\section*{Initiator loading in a thick methacrylate layer: what changes the rate?}

A layer of methacrylate resist is crosslinked by radical polymerization under a 385~nm LED. Its initiator loading has been chosen so that, at the start of the exposure, the layer as a whole consumes double bonds as fast as it can. We now change one thing: the irradiance, the loading, the thickness, the wavelength, the background absorption, the substrate or the way radicals are lost. Does the total rate rise or fall, by how much, and where does the best loading move? We first derive the optimum, then answer each question by reasoning and by calculation.

\subsection*{Premises and conventions}

The depth $z$ runs from the illuminated face, $z=0$, to the substrate, $z=d$, and $\zeta=z/d$. The results hold under five premises, except where a change explicitly replaces one.
\begin{enumerate}
\item The light is monochromatic, travels along $z$ without scattering and crosses the layer once. The irradiance just inside the top face is $E_0$.
\item The initiator, of uniform molar concentration $c$, is the sole absorber and obeys the Beer--Lambert law with decadic molar absorption coefficient $\varepsilon$. The Napierian absorption coefficient is $\alpha=\varepsilon c\ln 10$, the optical thickness is $x=\alpha d$, and the decadic absorbance is $A=x/\ln 10$.
\item An absorbed photon cleaves an initiator molecule with probability $\phi$, and each cleavage starts two chains.
\item Radicals, of concentration $[R]$, react at the depth where they form. They consume double bonds, of concentration $[M]$, at the rate $k_p[M][R]$ and are lost in pairs at the rate $2k_t[R]^2$. There is no inhibitor, and $k_p$, $k_t$, $\phi$ and $[M]$ do not depend on depth or loading.
\item ``Initial'' means that the radicals have reached their steady state while $c$ and $[M]$ still have their starting values.
\end{enumerate}

\subsection*{The optimum}

For light of frequency $\nu$ and vacuum wavelength $\lambda$, the molar photon flux entering the layer is $\Phi_0=E_0/(N_Ah\nu)$, which is proportional to $E_0\lambda$. The photons absorbed per volume and time, $q$, and the radical balance are
\begin{equation}
q(z)=\alpha\Phi_0e^{-\alpha z},\qquad
\frac{d[R]}{dt}=2\phi q-2k_t[R]^2 .
\label{eq:balance}
\end{equation}
The steady state is $[R]_s=\sqrt{\phi q/k_t}$, so the local polymerization rate follows the square root of the absorbed power:
\begin{equation}
R_p(z)=K\sqrt{\alpha}\,e^{-\alpha z/2},\qquad
K=k_p[M]\sqrt{\frac{\phi\Phi_0}{k_t}} .
\label{eq:local}
\end{equation}
The total rate per unit area of the layer is
\begin{equation}
J=\int_0^d R_p\,dz=K\sqrt{d}\,f(x),\qquad
f(x)=\frac{2\,(1-e^{-x/2})}{\sqrt{x}} .
\label{eq:total}
\end{equation}
Two competing effects appear when we write
\begin{equation}
f^2=\left(1-e^{-x}\right)\frac{\tanh(x/4)}{x/4}.
\label{eq:split}
\end{equation}
The first factor is the fraction of the light absorbed, and it rises with loading. If those photons were absorbed evenly over the depth, $f^2$ would equal this factor. The second factor, which falls with loading, is therefore the price of uneven absorption.

To locate the maximum, vary $\alpha$ at fixed $d$. Equation~\eqref{eq:local} gives $\partial\ln R_p/\partial\ln\alpha=(1-\alpha z)/2$: extra initiator speeds up the reaction above the depth $1/\alpha$ and slows it below. Let $\langle\cdot\rangle$ denote an average over depth weighted with the local rate. The sensitivity of the total rate is the average of the local one,
\begin{equation}
S(x)=\frac{d\ln f}{d\ln x}=\frac{1-x\mu(x)}{2},\qquad
\mu(x)=\langle\zeta\rangle=\frac{2}{x}-\frac{1}{e^{x/2}-1}.
\label{eq:sens}
\end{equation}
Here $\mu d$ is the mean depth of the reaction. Differentiating the average gives $\mu'=-\frac12(\langle\zeta^2\rangle-\langle\zeta\rangle^2)<0$, so stronger attenuation draws the reaction toward the top.

The product $x\mu=2-x/(e^{x/2}-1)$ rises monotonically from 0 to 2, because $(e^{x/2}-1)/x$ is a power series with positive coefficients. Thus $S$ falls from $1/2$ to $-1/2$ and has a single zero, at which $J$ is greatest. There $x\mu=1$: the mean depth of the reaction equals the absorption length $1/\alpha$. Marking this optimum with a star, we have
\begin{equation}
e^{x_*/2}=1+x_*,\qquad x_*=2.51,\qquad A_*=1.09,
\label{eq:opt}
\end{equation}
where $x_*$ is the positive root, and $f(x_*)=0.903$. The ratio of the rate at the substrate to the rate at the top is then
\begin{equation}
\theta=e^{-x_*/2}=\frac{1}{1+x_*}=0.285,
\end{equation}
and the layer absorbs the fraction $1-\theta^2=0.919$ of the light.

For estimates we need the curvature of the peak. Differentiating Eq.~\eqref{eq:sens} and inserting Eq.~\eqref{eq:opt} gives
\begin{equation}
\left.\frac{dS}{d\ln x}\right|_{x_*}=\frac12-\frac{1+x_*}{4}=-\frac{x_*-1}{4}.
\label{eq:curv}
\end{equation}
If $x$ is multiplied by a factor $r$, then to second order in $\ln r$
\begin{equation}
\ln\frac{f(rx_*)}{f(x_*)}\simeq-\frac{x_*-1}{8}\,(\ln r)^2 .
\label{eq:parab}
\end{equation}

\subsection*{Our reference layer}

We take $d=0.5$~mm and $E_0=100$~W\,m$^{-2}$. The material is a model with the assumed parameters $\varepsilon=20$~m$^2$\,mol$^{-1}$, $\phi=0.5$, $[M]=5000$~mol\,m$^{-3}$, $k_p=0.5$~m$^3$\,mol$^{-1}$\,s$^{-1}$ and $k_t=1000$~m$^3$\,mol$^{-1}$\,s$^{-1}$. The concentrations, rates and times below belong to this model.

The best loading is $c_*=A_*/(\varepsilon d)=109$~mol\,m$^{-3}$. The local rate falls from 71.1~mol\,m$^{-3}$\,s$^{-1}$ at the top to 20.2~mol\,m$^{-3}$\,s$^{-1}$ at the substrate, and the total is $J_*=0.0202$~mol\,m$^{-2}$\,s$^{-1}$.

We can check premise 5 for this layer. After the light is switched on, Eq.~\eqref{eq:balance} gives $[R]=[R]_s\tanh(t/\tau)$ with $\tau=1/(2k_t[R]_s)$. This time is longest at the substrate, where it is 0.0618~s. The depletion times are shortest at the top, where $[M]/R_p=70.3$~s for the double bonds and $c/(\phi q)=135$~s for the initiator. Both exceed $\tau$ more than a hundredfold, which leaves an interval in which the rate is initial in our sense. Each change below starts afresh from this reference layer.

\subsection*{Change 1: the irradiance is doubled}

\paragraph{Reasoning.} Radicals form twice as fast at every depth. Their loss is quadratic in their concentration, so the new balance needs less than twice as many, and the rate rises less than in proportion. Every depth gains the same factor. The mean depth of the reaction therefore stays where it was, and so does the best loading.

\paragraph{Calculation.} The irradiance enters Eq.~\eqref{eq:total} through $K\propto\sqrt{E_0}$. Hence $J/J_*=\sqrt2$, a gain of 41\,\%, and $J=0.0286$~mol\,m$^{-2}$\,s$^{-1}$. Within the initial interval, a given amount of polymerization takes $1/\sqrt2$ of the former time but $\sqrt2$ times the former dose, the dose being irradiance times time.

\subsection*{Change 2: the loading is doubled or halved}

\paragraph{Reasoning.} We start at the maximum, so either change lowers the total. With half the initiator, more light passes through unused. With twice the initiator, the absorption is crowded toward the top. There is no first-order effect, and Eq.~\eqref{eq:parab} with $|\ln r|=\ln 2$ predicts the same loss in both directions, about 8.7\,\%.

\paragraph{Calculation.} Equation~\eqref{eq:total} gives
\begin{equation}
\frac{f(2x_*)}{f(x_*)}=\frac{1+\theta}{\sqrt2}=0.908,\qquad
\frac{f(x_*/2)}{f(x_*)}=\frac{\sqrt2}{1+\sqrt\theta}=0.922.
\end{equation}
The losses are 9.2\,\% and 7.8\,\%, one on either side of the estimate.

The two layers have quite different rate profiles. By Eq.~\eqref{eq:local}, doubling the loading multiplies the rate at the top by $\sqrt2$ and the rate at the substrate by $\sqrt2\,\theta=0.403$. Halving it multiplies the rate at the top by $1/\sqrt2$ and the rate at the substrate by $1/\sqrt{2\theta}=1.33$. The local sensitivity at the substrate is $(1-x)/2$, so the rate there is greatest at $x=1$, or $A=0.434$. Choosing that loading to favour the bottom of the layer costs 13\,\% of the total rate.

\subsection*{Change 3: the layer is made twice as thick}

\paragraph{Reasoning.} No light returns from below, so the upper half of the new layer reacts just as the old layer did. The lower half adds to the total, and $J$ must rise. From Eq.~\eqref{eq:total}, $\partial\ln J/\partial\ln d=1/2+S$ at fixed loading. This lies between 0 and $1/2$ for $x>x_*$, so the gain is a factor between 1 and $\sqrt2$. The layer is now optically too thick, and the best loading moves down.

\paragraph{Calculation.} The lower half is a copy of the upper half that receives the flux $\theta^2\Phi_0$. It therefore contributes $\theta J_*$, and
\begin{equation}
\frac{J}{J_*}=1+\theta=1.28.
\end{equation}
The mean rate per volume, $J/d$, falls to 0.642 of its former value. Halving the loading restores $x=x_*$ and gives $J/J_*=\sqrt2$, a further gain of 10\,\%. For layers that are each loaded optimally, $c_*\propto1/d$, the total rate grows as $\sqrt d$, and the mean rate per volume falls as $1/\sqrt d$.

\subsection*{Change 4: the LED is replaced by one of longer wavelength}

The new wavelength is $\lambda_2=405$~nm, at the same irradiance. We assume that $\phi$ is unchanged and that the absorption coefficient of the model initiator there is $\varepsilon_2=8$~m$^2$\,mol$^{-1}$. Then $x$ is multiplied by $r=\varepsilon_2/\varepsilon=0.400$.

\paragraph{Reasoning.} Two effects compete. Each joule now holds more photons, which multiplies $K$ by $\sqrt{\lambda_2/\lambda}=1.026$. The layer also leaves the peak of $f$. By Eq.~\eqref{eq:parab}, the two effects cancel when
\begin{equation}
(\ln r)^2\simeq\frac{4\ln(\lambda_2/\lambda)}{x_*-1},
\end{equation}
which for weaker absorption means $r\simeq0.69$. Our $r$ is smaller than this, so we predict a net loss. Combining the photon gain with Eq.~\eqref{eq:parab} puts it at about 12\,\%.

\paragraph{Calculation.} The full expression gives
\begin{equation}
\frac{J}{J_*}=\sqrt{\frac{\lambda_2}{\lambda}}\;\frac{f(rx_*)}{f(x_*)}=0.896,
\end{equation}
a loss of 10\,\%. Raising the loading to $c_*/r=273$~mol\,m$^{-3}$ restores $x_*$ and turns the loss into a gain of 2.6\,\%. The greatest rate, $K\sqrt d\,f(x_*)$, does not contain $\varepsilon$. The absorption coefficient decides how much initiator is needed to reach that rate.

\subsection*{Change 5: an inert dye is added}

We replace premise 2 by adding a uniform absorber that makes no radicals. Its Napierian optical thickness is assumed to be $b=1$. The symbol $x$ still denotes the optical thickness of the initiator.

\paragraph{Reasoning.} The dye multiplies the local rate by $e^{-b\zeta/2}$, so the total falls by the factor $\langle e^{-b\zeta/2}\rangle$, averaged with the weights of the reference layer. The exponential is convex and $\langle\zeta\rangle=1/x_*$. Jensen's inequality then shows that the factor is at least $e^{-b/(2x_*)}=0.820$.

Should we now remove initiator to bring the total absorbance back to $A_*$? The local sensitivity to initiator is still $(1-x\zeta)/2$, but the weights now decay with the total optical thickness $x+b$. The optimum therefore obeys
\begin{equation}
x\,\mu(x+b)=1 .
\label{eq:dyeopt}
\end{equation}
The left side is the product of $x/(x+b)$ and $(x+b)\mu(x+b)$, both increasing in $x$, so there is one root. Since $\mu$ decreases with its argument, the left side is below 1 at $x=x_*$, and the root lies higher. We should add initiator: the dye has moved the reaction toward the top, where extra initiator helps.

For the size of the shift, Eqs.~\eqref{eq:sens} and \eqref{eq:curv} give $x_*^2\mu'(x_*)=(x_*-3)/2$. Implicit differentiation of Eq.~\eqref{eq:dyeopt} then yields
\begin{equation}
\left.\frac{dx_{\mathrm{opt}}}{db}\right|_{b=0}
=-\frac{x_*^2\mu'(x_*)}{1+x_*^2\mu'(x_*)}=\frac{3-x_*}{x_*-1}=0.322,
\end{equation}
which predicts $x_{\mathrm{opt}}\simeq2.83$ to first order in $b$.

\paragraph{Calculation.} The initiator absorbs $q=\alpha\Phi_0e^{-(x+b)\zeta}$, so $f$ in Eq.~\eqref{eq:total} is replaced by
\begin{equation}
f_b(x)=\frac{2\sqrt{x}\,\left(1-e^{-(x+b)/2}\right)}{x+b}.
\end{equation}
At the old loading $J/J_*=0.827$, above the bound as required. The root of Eq.~\eqref{eq:dyeopt} is $x_{\mathrm{opt}}=2.88$, which calls for 14\,\% more initiator and gives $J/J_*=0.830$. Adjusting the loading thus recovers less than one percentage point of the loss.

\subsection*{Change 6: the substrate reflects}

We replace the single pass of premise 1 by a specular substrate of assumed reflectance $\rho=0.8$. The two beams add without interference, and the returning beam leaves through the top without further reflection. Then
\begin{equation}
q=\alpha\Phi_0w,\qquad w=e^{-x\zeta}+\rho\,e^{-x(2-\zeta)},\qquad
f_\rho(x)=\sqrt{x}\int_0^1\sqrt{w}\,d\zeta ,
\label{eq:mirror}
\end{equation}
with $f_\rho$ taking the place of $f$.

\paragraph{Reasoning.} The local rate is multiplied by $\sqrt{1+\rho e^{-2x(1-\zeta)}}$, so the total rises. At the substrate the gain is $\sqrt{1+\rho}-1$, or 34\,\%, but that is where the weights are smallest. Using $\sqrt{1+u}\le1+u/2$ and averaging with the weights of the reference layer, we find
\begin{equation}
\frac{J}{J_*}-1\le\frac{\rho}{2}\left\langle e^{-2x_*(1-\zeta)}\right\rangle
=\frac{\rho}{6}\,\theta\,(1+\theta+\theta^2),
\end{equation}
which limits the total gain to 5.2\,\%.

To find which way the optimum moves, define $\ell=-\partial\ln w/\partial x$. This is the mean path, in units of $d$, travelled by the light absorbed at depth $\zeta$. The sensitivity becomes $(1-x\langle\ell\rangle)/2$, averaged with the new weights. Reflected light has travelled farther than direct light, so $\ell\ge\zeta$. The reflection also enhances the rate by a factor that grows with depth, so $\langle\zeta\rangle>\mu(x)$. Together these give $x\langle\ell\rangle>1$ for all $x\ge x_*$. The sensitivity is negative throughout that range, and the best loading must move down.

\paragraph{Calculation.} Numerical integration of Eq.~\eqref{eq:mirror} at the old loading gives a gain of 4.8\,\%, within the bound. Solving $x\langle\ell\rangle=1$ gives $x_{\mathrm{opt}}=1.94$, a single-pass absorbance of 0.843. With 23\,\% less initiator than in the reference layer, the gain reaches 5.8\,\%.

\subsection*{Change 7: radicals are lost one at a time}

We replace the pairwise loss of premise 4 by a first-order loss $k_1[R]$, with constant $k_1$, and ask again what doubling the loading from $c_*$ does.

\paragraph{Reasoning.} The local rate is now proportional to $q$. An absorbed photon contributes equally wherever it is absorbed, so the price of uneven absorption in Eq.~\eqref{eq:split} disappears. More initiator captures more light, and the response has the opposite sign to that in Change 2. The layer already absorbs the fraction $1-\theta^2$, so the gain cannot exceed $\theta^2/(1-\theta^2)$, or 8.8\,\%.

\paragraph{Calculation.} The steady state is $[R]_s=2\phi q/k_1$, and integration over depth gives
\begin{equation}
J_1(x)=\frac{2\phi k_p[M]\Phi_0}{k_1}\left(1-e^{-x}\right),\qquad
\frac{J_1(2x_*)}{J_1(x_*)}=1+\theta^2 .
\end{equation}
The gain is 8.1\,\%, whatever the value of $k_1$. Since $J_1$ rises monotonically with $x$, this model has no finite best loading.

\subsection*{The responses side by side}

The table collects the changes that keep pairwise termination and start with the loading left at $c_*$. All rates are relative to $J_*$.

The total rate $J/J_*$ is plotted against the loading $c/c_*$, on a logarithmic axis, for the reference layer and for each of these changes ($\lambda_2=405$~nm, $b=1$, $\rho=0.8$), with everything else held at its reference value. Doubling the irradiance lifts the curve without moving its peak; the thicker layer and the reflector move the peak to lower loading, while the longer wavelength and the dye move it to higher loading. The peaks are broad, so leaving the loading at $c_*$, the vertical line, costs appreciably only for the thicker layer and the longer wavelength, where the optimum has moved by a factor of 2 or more.

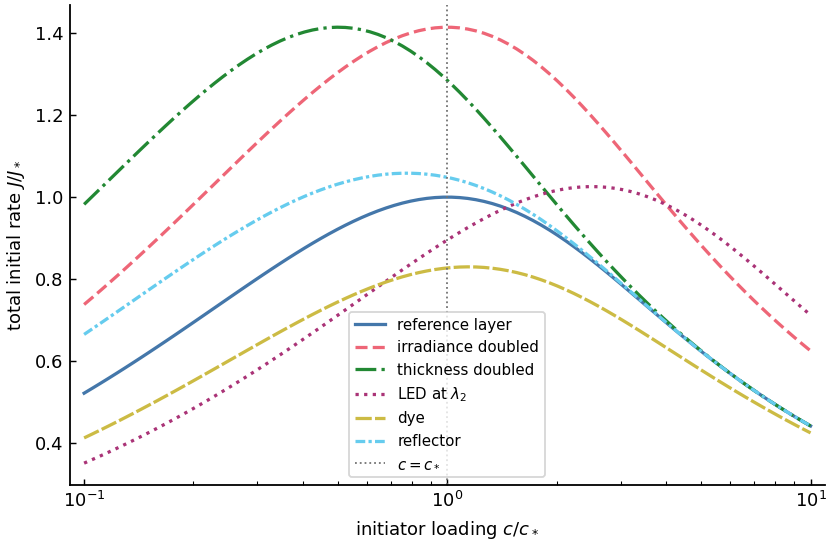

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Rate at $c_*$ & Best $c/c_*$ & Rate at best $c$\\
\hline
Irradiance doubled & 1.414 & 1 & 1.414\\
Thickness doubled & 1.285 & $1/2$ & 1.414\\
LED at 405~nm & 0.896 & 2.50 & 1.026\\
Dye, $b=1$ & 0.827 & 1.14 & 0.830\\
Reflector, $\rho=0.8$ & 1.048 & 0.77 & 1.058\\
\hline
\end{tabular}
\end{center}